\paragraph{The readings.}
A screw dislocation in a tungsten contact line is represented by a model string that leaves its Peierls valley by nucleating a kink pair. No property of tungsten enters, and every result belongs to the model. At the saddle point the string bulges by $u_0=0.90$~\AA. Its Hessian $H$, per unit length of line, is represented on 61 points of spacing $h=2.5$~\AA. A Lanczos run, started from a displacement of the central point alone, returns the following lowest curvatures after $m$ Hessian--vector products.

\begin{center}
\begin{tabular}{c|ccccc}
$m$ & 1 & 2 & 4 & 8 & 12 \\ \hline
$\theta_1^{(m)}$ in meV/\AA$^3$ & $912.8$ & $230.0$ & $-21.2$ & $-83.4$ & $-87.3$
\end{tabular}
\end{center}

The second Ritz value after 12 products is $\theta_2^{(12)}=79.9$~meV/\AA$^3$. All readings are made for the exercise and rounded, so that each curvature is uncertain by $d=0.05$~meV/\AA$^3$ and the bulge by $d_u=0.005$~\AA. The unknowns are the line tension $\Gamma$, the valley curvature $\kappa$ and the activation energy $E^*$. Their limits must account for the rounding and for the stopping of the run at $m=12$.

\paragraph{On ``after $m$ products''.}
Let $H$ be real and symmetric, with eigenvalues $\lambda_1<\lambda_2\le\dots\le\lambda_n$ and orthonormal eigenvectors $z_i$. Write the unit start vector as $v=\sum_i c_iz_i$, with $c_1=\cos\alpha\neq0$. Products and arithmetic are taken to be free of error, and the Krylov space
\begin{equation}
\mathcal K_m=\mathrm{span}\{v,Hv,\dots,H^{m-1}v\}
\end{equation}
is taken to have dimension $m$. The Lanczos method builds an orthonormal basis of it, the columns of a matrix $Q$. The Ritz values $\theta_1^{(m)}\le\dots\le\theta_m^{(m)}$ are the eigenvalues of $Q^{\mathsf T}HQ$. The first $m-1$ products build the space, and the last completes this matrix. Each vector of $\mathcal K_m$ is therefore $p(H)v$ with a polynomial $p$ of degree at most $m-1$, and the lowest Ritz value is
\begin{equation}\label{eq:min}
\theta_1^{(m)}=\min_{0\ne y\in\mathcal K_m}\frac{y^{\mathsf T}Hy}{y^{\mathsf T}y}
=\min_p\frac{\sum_i\lambda_i\,c_i^2\,p(\lambda_i)^2}{\sum_i c_i^2\,p(\lambda_i)^2}.
\end{equation}

\paragraph{On ``the Ritz values interlace''.}
By the Courant--Fischer theorem, $\lambda_k$ is the minimum, over all $k$-dimensional subspaces, of the largest Rayleigh quotient in the subspace. The Ritz value $\theta_k^{(m)}$ is the same minimum over subspaces of $\mathcal K_m$. Narrowing the choice cannot lower a minimum, so
\begin{equation}\label{eq:inter}
\lambda_k\le\theta_k^{(m+1)}\le\theta_k^{(m)},\qquad k\le m.
\end{equation}
Hence $k$ negative Ritz values prove that the index, the number of negative eigenvalues, is at least $k$. The negative reading at $m=8$ proves an index of at least 1. The positive $\theta_2^{(12)}$ does not prove that the index is 1: an eigenvector orthogonal to $v$ is orthogonal to every $\mathcal K_m$, whatever its eigenvalue.

\paragraph{On the Chebyshev polynomial.}
Choose a number $\Lambda\ge\lambda_n$ with $\Lambda>\lambda_2$. Subtract $\lambda_1$ from \eqref{eq:min}, which removes the term $i=1$ from the numerator, and drop the terms $i\ge2$ from the denominator. Since $\sum_{i\ge2}c_i^2=\sin^2\alpha$, any trial polynomial with $p(\lambda_1)\ne0$ gives
\begin{equation}\label{eq:trial}
\theta_1^{(m)}-\lambda_1\le(\Lambda-\lambda_1)\tan^2\alpha\;
\frac{\max_{\lambda_2\le\lambda\le\Lambda}p(\lambda)^2}{p(\lambda_1)^2}.
\end{equation}
The Chebyshev polynomial $T_{m-1}$ has modulus at most 1 on $[-1,1]$. Take
\begin{equation}
p(\lambda)=T_{m-1}\!\left(\frac{\Lambda+\lambda_2-2\lambda}{\Lambda-\lambda_2}\right),
\qquad \gamma=\frac{\lambda_2-\lambda_1}{\Lambda-\lambda_2}.
\end{equation}
The argument maps $[\lambda_2,\Lambda]$ onto $[-1,1]$ and sends $\lambda_1$ to $1+2\gamma$. Together with \eqref{eq:inter} this gives
\begin{equation}\label{eq:bound}
0\le\theta_1^{(m)}-\lambda_1\le
\frac{(\Lambda-\lambda_1)\tan^2\alpha}{T_{m-1}(1+2\gamma)^2}.
\end{equation}
The choice $\Lambda=\lambda_n$ is allowed, but an upper estimate of $\lambda_n$ suffices.

\paragraph{On the square root of the gap.}
From $1+2\gamma=\cosh(2\,\mathrm{arsinh}\sqrt\gamma)$ and $T_k(\cosh t)=\cosh kt$ follows
\begin{equation}
T_{m-1}(1+2\gamma)=\cosh\!\big[2(m-1)\,\mathrm{arsinh}\sqrt\gamma\,\big]
\ge\tfrac12\exp\!\big[2(m-1)\,\mathrm{arsinh}\sqrt\gamma\,\big].
\end{equation}
A sufficient condition for $\theta_1^{(m)}-\lambda_1\le\varepsilon(\Lambda-\lambda_1)$ is then
\begin{equation}\label{eq:count}
m\ge1+\frac{\ln(4\tan^2\alpha/\varepsilon)}{4\,\mathrm{arsinh}\sqrt\gamma}.
\end{equation}
For $\varepsilon\to0$ and $\gamma\to0$ at fixed $\alpha$, the leading term is $\ln(1/\varepsilon)/(4\sqrt\gamma)$. One factor 2 in the denominator comes from the argument $1+2\gamma$, the other from the square in \eqref{eq:bound}.

\paragraph{On ``no unpreconditioned dimer rotation does better''.}
In the limit of vanishing length, the force difference across a dimer with unit axis $y$ supplies the product $Hy$. Its rotational force is proportional to $-(H-y^{\mathsf T}Hy)\,y$. Call a rotation scheme unpreconditioned if it starts from $v$ and forms each new axis as a linear combination of $v$ and the products already obtained. Steepest-descent and conjugate-gradient rotations at a fixed midpoint meet this definition. By induction the $j$th axis lies in $\mathcal K_j$. Any direction in the span of the first $m$ axes thus has a curvature of at least $\theta_1^{(m)}$, by the minimum property \eqref{eq:min}. An axis formed with the help of the $m$th product lies in $\mathcal K_{m+1}$, and its curvature is at least $\theta_1^{(m+1)}$.

\paragraph{On Davidson's method.}
Davidson's method enlarges its space by $t=Mr$, where $r=(H-\theta_1)y$ is the residual of the lowest Ritz vector $y$ and the preconditioner $M$ is here positive definite. The residual is orthogonal to the current space, and $r^{\mathsf T}t>0$ for $r\ne0$, so $t$ adds a dimension. The argument for \eqref{eq:inter} used nested subspaces and nothing else, so the index test holds for every such $M$. For $M=1$ the spaces are the $\mathcal K_m$, and \eqref{eq:bound} applies unchanged.

For $M=(H-\sigma)^{-1}$ with a fixed $\sigma<\lambda_1$, the new vector is $t=y-(\theta_1-\sigma)My$, so the spaces are the Krylov spaces of $M$. Repeat the step \eqref{eq:trial} with a Chebyshev polynomial in $\mu(\lambda)=1/(\lambda-\sigma)$. The result is \eqref{eq:bound} with $\gamma$ replaced by
\begin{equation}\label{eq:dav}
\gamma_\sigma=\frac{\mu(\lambda_1)-\mu(\lambda_2)}{\mu(\lambda_2)-\mu(\Lambda)}
=\gamma\,\frac{\Lambda-\sigma}{\lambda_1-\sigma}>\gamma ,
\end{equation}
at the cost of one linear solve for each added vector.

\paragraph{On the model behind the readings.}
Let $u(x)$ be the displacement of the line from the bottom of its valley under stress. The Peierls potential and the work of the stress together are assumed to form a cubic, so that
\begin{equation}
E[u]=\int\Big(\tfrac12\Gamma u'^2+\tfrac12\kappa u^2-\tfrac13gu^3\Big)\,dx ,
\end{equation}
with positive $\Gamma$, $\kappa$ and $g$. The stationarity condition $\Gamma u''=\kappa u-gu^2$ has the localised solution
\begin{equation}
u=u_0\,\mathrm{sech}^2\xi,\qquad \xi=\frac xw,\qquad
w=2\sqrt{\Gamma/\kappa},\qquad g=\frac{3\kappa}{2u_0}.
\end{equation}
Its two flanks are the nascent kinks. The first integral equates the gradient term to the potential terms, which gives
\begin{equation}\label{eq:energy}
E^*=\Gamma\int u'^2\,dx=\frac{16}{15}\,\frac{\Gamma u_0^2}{w}
=\frac8{15}\,u_0^2\sqrt{\Gamma\kappa}.
\end{equation}
The second variation is the operator $-\Gamma\,d^2/dx^2+\kappa(1-3\,\mathrm{sech}^2\xi)$. Substitution verifies three eigenfunctions and their eigenvalues:
\begin{equation}\label{eq:modes}
\mathrm{sech}^3\xi:\ -\tfrac54\kappa,\qquad
\mathrm{sech}^2\xi\,\tanh\xi:\ 0,\qquad
\mathrm{sech}\,\xi\,(5\tanh^2\xi-1):\ \tfrac34\kappa .
\end{equation}
They have 0, 1 and 2 nodes, so by Sturm's oscillation theorem they are the lowest three. The model saddle has index 1, and its zero mode is the translation of the pair along the line.

\paragraph{On the grid and the start vector.}
Put $K=\Gamma/h^2$ and $\rho=K/\kappa$. On the points $x_j=jh$ with $|j|\le30$, the band-limited second derivative gives
\begin{equation}\label{eq:grid}
H_{jj}=\frac{\pi^2}{3}K+\kappa\Big(1-3\,\mathrm{sech}^2\frac{jh}{w}\Big),\qquad
H_{jk}=\frac{2K(-1)^{j-k}}{(j-k)^2}\quad(j\ne k).
\end{equation}
The terms in $K$ are the Fourier coefficients of $Kq^2$ on $|q|\le\pi$, so their quadratic form on a unit vector is at most $\pi^2K$. We may therefore take $\Lambda=\pi^2K+\kappa$. It is a premise of the inversion, checked in the last note, that the three lowest eigenpairs of this matrix are those of \eqref{eq:modes}.

The start vector is the unit vector at $j=0$. From $\int\mathrm{sech}^6\xi\,d\xi=16/15$ its squared overlap with the lowest mode is $\cos^2\alpha=15h/(16w)$, where $w/h=2\sqrt\rho$. Both $v$ and $H$ are invariant under $j\to-j$, so every $\mathcal K_m$ consists of even vectors. The bound \eqref{eq:bound} then applies to $H$ restricted to even vectors, whose second eigenvalue is $\tfrac34\kappa$; the odd zero mode drops out. For the truncation error $\delta=\theta_1^{(m)}-\lambda_1$ this gives
\begin{equation}\label{eq:eta}
0\le\frac{\delta}{\tfrac54\kappa}\le\eta_m(\rho)
=\frac{\tfrac45\big(\pi^2\rho+\tfrac94\big)\big(\tfrac{32}{15}\sqrt\rho-1\big)}{T_{m-1}(1+2\gamma)^2},
\qquad \gamma=\frac{2}{\pi^2\rho+\tfrac14}.
\end{equation}
As $\rho$ grows, the numerator rises, while $\gamma$ and the denominator fall. Hence $\eta_m$ increases with $\rho$.

\paragraph{On the inversion.}
Write $a=\theta_1^{(1)}$ and $b=-\theta_1^{(12)}$, and let $\delta$ now refer to $m=12$. The first reading is the matrix element $H_{00}=\pi^2K/3-2\kappa$, and the last is $b=\tfrac54\kappa-\delta$. Solving for the parameters,
\begin{equation}\label{eq:inv}
\kappa=\tfrac45(b+\delta),\qquad \Gamma=\frac{3h^2}{\pi^2}(a+2\kappa).
\end{equation}
Estimates, marked by a hat, follow from the rounded readings with $\delta=0$. They are $\hat\kappa=69.8$~meV/\AA$^3$ and $\hat\Gamma=1.999$~eV/\AA. With the measured bulge they give $\hat w=10.7$~\AA, $\hat g=116$~meV/\AA$^4$ and $\hat E^*=161.4$~meV.

\paragraph{On how the errors carry through.}
Let $\Delta$ denote the true value minus the reading or estimate, and put $f=2\hat\kappa/(a+2\hat\kappa)=0.133$. The relations \eqref{eq:inv} are linear, so
\begin{equation}
\frac{\Delta\kappa}{\hat\kappa}=\frac{\Delta b+\delta}{b},\qquad
\frac{\Delta\Gamma}{\hat\Gamma}=\frac{\Delta a}{a+2\hat\kappa}+f\,\frac{\Delta b+\delta}{b}.
\end{equation}
The two errors share the term $\Delta b+\delta$. To first order, \eqref{eq:energy} gives
\begin{equation}\label{eq:err}
\frac{\Delta E^*}{\hat E^*}=2\,\frac{\Delta u_0}{u_0}
+\frac{\Delta a}{2(a+2\hat\kappa)}+\frac{1+f}{2}\,\frac{\Delta b+\delta}{b}.
\end{equation}
With $|\Delta a|,|\Delta b|\le d$ and $|\Delta u_0|\le d_u$, rounding contributes at most 0.057\% to $\kappa$, 0.012\% to $\Gamma$ and 1.1\% to $E^*$, with either sign. Truncation has a single sign: since $\delta\ge0$, stopping the run early lowers all three estimates.

\paragraph{On a bound that contains the unknowns.}
The limit \eqref{eq:eta} on $\delta$ depends on $\rho$, which is itself being inferred. The two sides of the bound resolve this in turn. First, $\delta\ge0$ gives a lower limit on $\kappa$ and, through \eqref{eq:inv}, an upper limit on $\rho$:
\begin{equation}
\kappa\ge\kappa_-=\tfrac45(b-d),\qquad
\rho\le\rho_+=\frac3{\pi^2}\Big(\frac{a+d}{\kappa_-}+2\Big).
\end{equation}
Second, because $\eta_{12}$ increases with $\rho$, we have $\delta\le\tfrac54\kappa\eta_+$ with $\eta_+=\eta_{12}(\rho_+)$. Inserting this in \eqref{eq:inv} gives $\kappa\le\tfrac45(b+d)+\eta_+\kappa$, that is,
\begin{equation}
\kappa\le\kappa_+=\frac{4(b+d)}{5(1-\eta_+)}\qquad\text{provided }\eta_+<1 .
\end{equation}
The readings give $\rho_+=4.58$, $\gamma=0.0440$ and $\eta_+=0.0570$. The same construction on the reading at $m=8$ gives $\eta_8=1.89$, which exceeds 1 and sets no upper limit.

Since $\Gamma$ increases with $a$ and $\kappa$, and $E^*$ with $u_0$, $\Gamma$ and $\kappa$, their limits follow by inserting the end values.

\begin{center}
\begin{tabular}{l|ccc}
 & lower limit & estimate & upper limit \\ \hline
$\kappa$ in meV/\AA$^3$ & 69.80 & 69.84 & 74.10 \\
$\Gamma$ in eV/\AA & 1.9992 & 1.9995 & 2.0158 \\
$E^*$ in meV & 159.6 & 161.4 & 168.8
\end{tabular}
\end{center}

The largest admitted truncation error, $\tfrac54\kappa_+\eta_+=5.3$~meV/\AA$^3$, contributes 3.4\% in \eqref{eq:err}, more than all the rounding together. The second Ritz value, unused so far, tests the model. Applied to even vectors, \eqref{eq:inter} requires $\theta_2^{(12)}\ge\tfrac34\kappa_-=52.4$~meV/\AA$^3$, and the reading satisfies this.

\paragraph{On how long the run should have been.}
To bring $\eta_m$ down to the relative rounding error $d/b$, set $\varepsilon=\tfrac54(d/b)/(\pi^2\rho_++\tfrac94)$ in \eqref{eq:count}. Then 18 products suffice. A start vector with the same $\alpha$ but without the mirror symmetry can overlap the zero mode, so that $\gamma=\tfrac54/(\pi^2\rho_++1)$, and the sufficient number rises to 23. For the even start vector and Davidson's method with $\sigma=-2\kappa$, \eqref{eq:dav} gives $\gamma_\sigma=2.83$ at $\rho_+$, and a space of dimension 4 suffices.

\paragraph{On the origin of the readings.}
The curvatures were generated by the Lanczos recurrence on the matrix \eqref{eq:grid} with the assumed values $\Gamma=2$~eV/\AA{} and $\kappa=70$~meV/\AA$^3$. Both lie within the inferred limits. Diagonalising that matrix reproduces the three eigenvalues in \eqref{eq:modes} with a largest deviation of 6.4 × 10⁻⁶ times $\kappa$, and it reproduces the overlap $\cos^2\alpha=0.219$. The truncation error of the unrounded twelfth reading is 0.16~meV/\AA$^3$, between zero and the value 4.9~meV/\AA$^3$ that \eqref{eq:bound} allows for these parameters.

The number of products $m$ is varied in the figure, which compares the relative truncation errors of the five unrounded readings with the bound $\eta_m$ at $\rho_+=4.58$ and with the weaker bound for a start vector of the same $\alpha$ that overlaps the zero mode. After the first few products both bounds fall exponentially, and they lie below the rounding error $d/b$ from $m=18$ and $m=23$ on, respectively. The run itself stays well below $\eta_m$, by a factor of about 30 at $m=12$, but its error there still exceeds $d/b$.

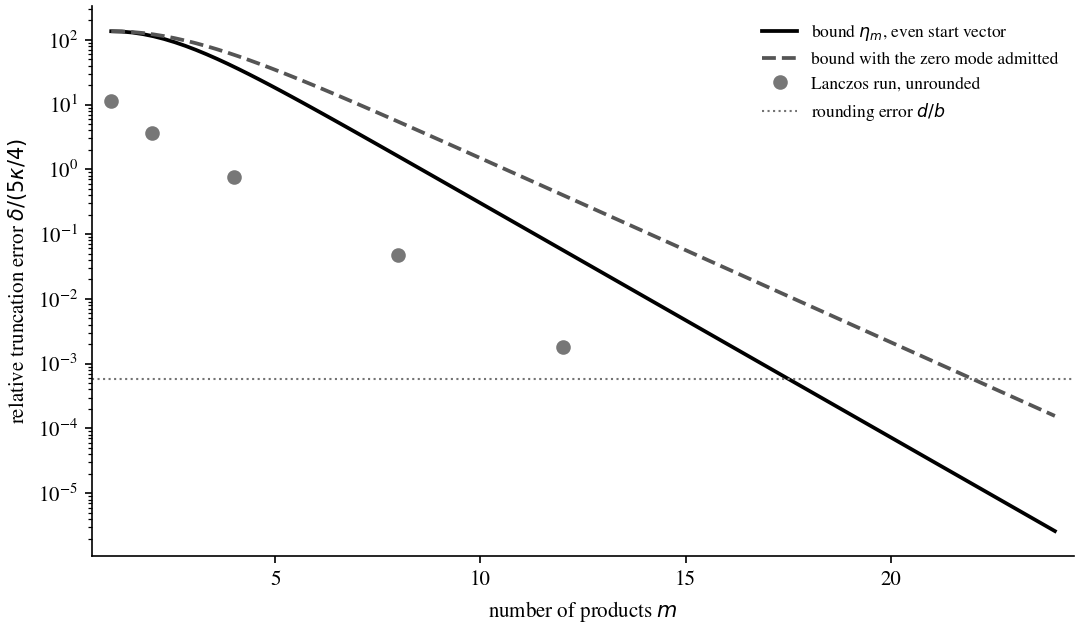

